Appendix. One-axis twisting: closed moments and optimal squeezing

1. Premises and conventions

The angular momentum operators Jx, Jy, Jz are dimensionless, with [Jx, Jy] = iJz and cyclic permutations. The ladder operators are J± = Jx ± iJy. The spin quantum number is J = N/2, with N an integer and N ≥ 2. The curly bracket {P, Q} = PQ + QP is the anticommutator.

The evolution is unitary, with the Hamiltonian

H = ħχ Jz², (1)

where χ is a constant angular frequency. The dimensionless time is τ = χt. A power with exponent zero is read as 1.

The eigenstates of Jz are labelled by k = m + N/2, where m is the eigenvalue, so that k = 0, 1, ..., N and

Jz|k⟩ = (k − N/2)|k⟩,  J+|k⟩ = √[(N − k)(k + 1)] |k + 1⟩. (2)

C(N, k) denotes the binomial coefficient. The initial state is

|ψ⟩ = Σₖ cₖ|k⟩,  cₖ = 2^(−N/2) √C(N, k). (3)

This is the coherent state along x, as the following check shows. The ratio of neighbouring binomial coefficients gives cₖ₋₁ = cₖ √[k/(N − k + 1)]. The component of J+|ψ⟩ along |k⟩ is therefore cₖ₋₁ √[(N − k + 1)k] = k cₖ. In the same way the component of J−|ψ⟩ is cₖ₊₁ √[(k + 1)(N − k)] = (N − k)cₖ. Half their sum is (N/2)cₖ, hence Jx|ψ⟩ = (N/2)|ψ⟩, which is the largest eigenvalue of Jx.

Expectation values ⟨...⟩ are taken in |ψ⟩ with Heisenberg operators at time t.

2. Heisenberg operators

Jz commutes with H and is constant. For the raising operator,

J+(t) = exp(iτJz²) J+ exp(−iτJz²).

Acting on a state with eigenvalue m, the right factor gives the phase −τm² and the left factor gives +τ(m + 1)². Their sum is τ(2m + 1), so

J+(t) = J+ exp[iτ(2Jz + 1)]. (4)

J+² raises m by two. The phase is then τ[(m + 2)² − m²] = 4τ(m + 1), and

J+²(t) = J+² exp[4iτ(Jz + 1)]. (5)

3. The mean spin

From (2), (3) and (4),

⟨J+⟩ = Σₖ cₖ₊₁cₖ √[(N − k)(k + 1)] exp[iτ(2k − N + 1)].

Since C(N, k + 1) = C(N, k)(N − k)/(k + 1), the product of the three real factors is 2^(−N) (N − k)C(N, k) = 2^(−N) N C(N − 1, k). The binomial theorem then gives

⟨J+⟩ = 2^(−N) N Σₖ C(N − 1, k) exp{iτ[2k − (N − 1)]}
 = 2^(−N) N (e^(iτ) + e^(−iτ))^(N−1)
 = (N/2) cos^(N−1) τ. (6)

The result is real. Its real and imaginary parts give

⟨Jx⟩ = (N/2) cos^(N−1) τ,  ⟨Jy⟩ = 0. (7)

The distribution |cₖ|² is binomial with N trials and probability 1/2. Its mean is N/2 and its variance N/4, so

⟨Jz⟩ = 0,  ⟨Jz²⟩ = N/4. (8)

4. The second moments

For J+² the same reduction of the square roots leaves the weight 2^(−N) (N − k)(N − k − 1)C(N, k) = 2^(−N) N(N − 1)C(N − 2, k). The phase in (5) is 4τ(k − N/2 + 1) = 2τ[2k − (N − 2)]. Summation by the binomial theorem yields

⟨J+²⟩ = [N(N − 1)/4] cos^(N−2)(2τ). (9)

The operator identity J+² = Jx² − Jy² + i{Jx, Jy} shows that the real quantity (9) equals ⟨Jx²⟩ − ⟨Jy²⟩. The total spin and (8) supply the sum

⟨Jx²⟩ + ⟨Jy²⟩ = (N/2)(N/2 + 1) − N/4 = N(N + 1)/4.

Half the difference between this sum and (9) is

⟨Jy²⟩ = ½(N/4)[N + 1 − (N − 1)cos^(N−2)(2τ)].

With the abbreviation

A = 1 − cos^(N−2)(2τ) (10)

this becomes

⟨Jy²⟩ = (N/4)[1 + (N − 1)A/2]. (11)

The correlation of Jy with Jz follows from (4) by differentiation. On a state with eigenvalue m, the operator {J+(t), Jz} equals J+(t) multiplied by m + (m + 1) = 2m + 1. The derivative of (4) with respect to τ brings down the factor i(2m + 1). Therefore

⟨{J+, Jz}⟩ = −i d⟨J+⟩/dτ = i[N(N − 1)/2] sin τ cos^(N−2) τ.

The imaginary part of the left side is ⟨{Jy, Jz}⟩. With

B = 4 sin τ cos^(N−2) τ (12)

the result reads

⟨{Jy, Jz}⟩ = ½N(N − 1)(B/4). (13)

5. The minimal transverse variance

The mean spin (7) lies on the x axis, so the transverse plane is the yz plane. A component in it is Jθ = Jy cos θ + Jz sin θ. Its mean is zero, and its variance is

V(θ) = ⟨Jy²⟩cos²θ + ⟨Jz²⟩sin²θ + ⟨{Jy, Jz}⟩ sin θ cos θ.

Inserting (8), (11) and (13) and passing to the double angle gives

V(θ) = (N/4)[1 + (N − 1)A/4] + [N(N − 1)/16](A cos 2θ + B sin 2θ). (14)

By the Cauchy–Schwarz inequality the last bracket is at least −√(A² + B²). For A² + B² > 0 this bound is reached at cos 2θ = −A/√(A² + B²), sin 2θ = −B/√(A² + B²). Hence

Vmin = (N/4){1 + (N − 1)[A − √(A² + B²)]/4}. (15)

When A and B are positive, the axis of least variance can be written as

Jδ = Jz cos δ − Jy sin δ,  δ = ½ arctan(B/A). (16)

It is tilted from z towards −y by δ.

The squeezing parameter is defined as the ratio of Vmin to the transverse variance N/4 of the coherent state:

ξ² = 4Vmin/N = 1 − (N − 1)[√(A² + B²) − A]/4. (17)

6. The optimum for large N

Let τ = s N^(−2/3), with s confined to a fixed closed interval of positive numbers that contains 3^(1/6) in its interior. All error terms below are uniform in s as N → ∞. The variable

u = Nτ² = s² N^(−1/3)

tends to zero.

From ln cos τ = −τ²/2 + O(τ⁴), τ² = u/N and Nτ⁴ = u²/N it follows that

cos^(2N−4) τ = e^(−u)[1 + O(u/N)],
cos^(N−2)(2τ) = e^(−2u)[1 + O(u/N)].

Since 1 − e^(−2u) is of order u, and sin²τ = (u/N)[1 + O(u/N)],

A = (1 − e^(−2u))[1 + O(1/N)],
B² = (16u/N) e^(−u)[1 + O(1/N)]. (18)

Set r = B²/A² and G = ½(N − 1)(B/2)²/A. Equation (17) then takes the form

ξ² = 1 − G · 2[√(1 + r) − 1]/r = 1 − G[1 − r/4 + O(r²)]. (19)

The two quantities follow from (18):

G = [2u e^(−u)/(1 − e^(−2u))][1 + O(1/N)]
 = (u/sinh u)[1 + O(1/N)]
 = 1 − u²/6 + O(u⁴) + O(1/N),

r/4 = [u e^u/(N sinh²u)][1 + O(1/N)] = 1/(Nu) + O(1/N).

Both u² and r are of order N^(−2/3), so u⁴, r² and u²r are of order N^(−4/3). Equation (19) becomes

ξ² = 1/(Nu) + u²/6 + O(1/N)
 = 1/(N²τ²) + N²τ⁴/6 + O(1/N). (20)

The first term falls with time and the second grows. In the scaled variable,

N^(2/3) ξ² = f(s) + O(N^(−1/3)),  f(s) = 1/s² + s⁴/6. (21)

The derivative f′(s) = −2/s³ + 2s³/3 vanishes for positive s at s⁶ = 3. The second derivative 6/s⁴ + 2s² is positive, so this point is the unique minimum of f. There

f = 3^(−1/3) + 3^(2/3)/6 = 3^(2/3)(1/3 + 1/6) = 3^(2/3)/2.

Because the error in (21) is uniform, the minimum of ξ² over the stated interval obeys, to leading order,

ξ²min = (3^(2/3)/2) N^(−2/3)  at  χt = 3^(1/6) N^(−2/3). (22)

In the same interval cos^(N−1) τ tends to 1, because its logarithm is −u/2 + O(u/N). The ratio N Vmin/⟨Jx⟩² = ξ²/cos^(2N−2) τ therefore has the same leading term as ξ².

7. Illustration: quadrupole interaction of a ¹²³Sb nucleus in silicon

The model is a single ionised ¹²³Sb donor nucleus in silicon, without hyperfine coupling or relaxation. Its spin is assumed to be J = 3.5, so N = 7. The magnetic field points along z, and the electric field gradient is taken to be symmetric about the same axis. With Larmor angular frequency ω₀, the Hamiltonian is

H′ = ħω₀Jz + hC[3Jz² − J(J + 1)]/[4J(2J − 1)]. (23)

Here C = eQVzz/h is the quadrupole coupling constant, e the elementary charge, Q the nuclear quadrupole moment and Vzz the field gradient along z. The model assumes C = 0.6 MHz.

The Larmor term commutes with Jz². It is removed by passing to the frame that rotates about z at ω₀, in which the state is exp(iω₀tJz) times the laboratory state. The term with J(J + 1) gives a common phase. What remains is (1), and 4J(2J − 1) = 2N(N − 1) leads to

χ = 3πC/[N(N − 1)]. (24)

The levels of (23) are separated by E(m + 1) − E(m) = ħ[ω₀ + χ(2m + 1)]. Successive transition frequencies therefore differ by χ/π, which is 42.9 kHz in this model.

For N = 7 the optimum is sought from (17) itself. The quantities A and B² are unchanged under τ → −τ and τ → π − τ, so the interval 0 ≤ τ ≤ π/2 covers all times. In it A = 1 − cos⁵(2τ) does not decrease. The derivative of B is 4 cos⁴τ (cos²τ − 5 sin²τ), so B decreases beyond τc = arctan(1/√5) = 0.421. The difference √(A² + B²) − A falls when A grows and when B ≥ 0 falls. Hence ξ² does not decrease beyond τc, and its least value is found in 0 ≤ τ ≤ τc.

Numerical minimisation of (17) in that interval gives

χt = 0.323,  ξ² = 0.236.

With (24) the corresponding duration is t = 2.40 µs, counted from a coherent state along x. The least variance is Vmin = 0.412, compared with 1.75 for the coherent state. Its axis, from (16), is tilted by δ = 27.6 degrees from z towards −y in the rotating frame. The mean spin retains the fraction cos⁶τ = 0.727 of its initial length.

Evaluated at N = 7, the leading terms (22) give χt = 0.328 and ξ² = 0.284. The latter is 1.21 times the minimum found from (17), so the leading large-N term understates the squeezing of this model spin.

The curve for N = 7 lies below the limiting function f(s) over the whole range shown. Plotted is N^(2/3) ξ² from (17) against the scaled time s = N^(2/3) χt, with N fixed at 7, 50 and 500, together with f(s) from (21). Away from the minimum, the gap to f(s) narrows as N grows.

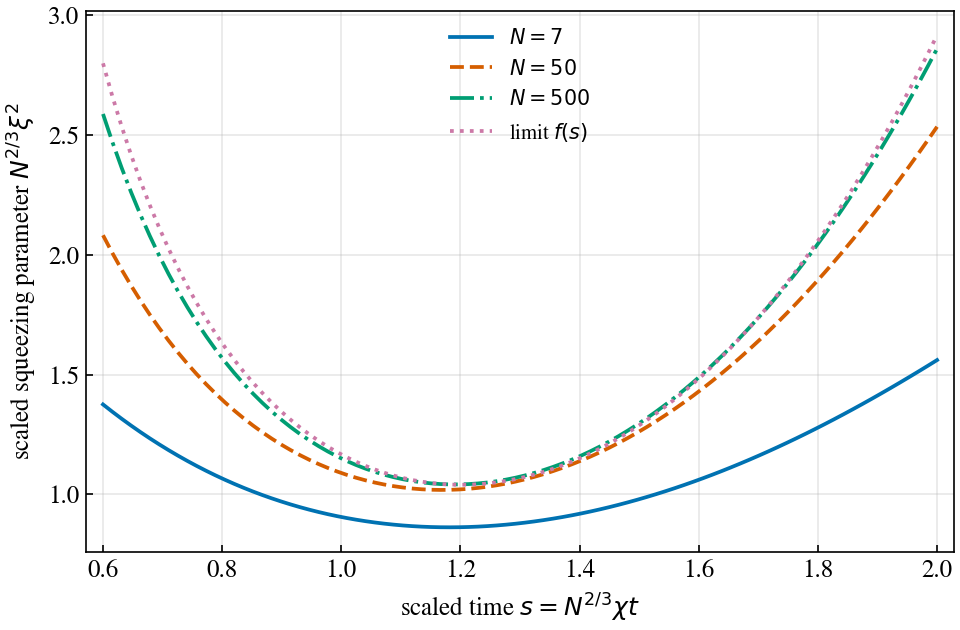

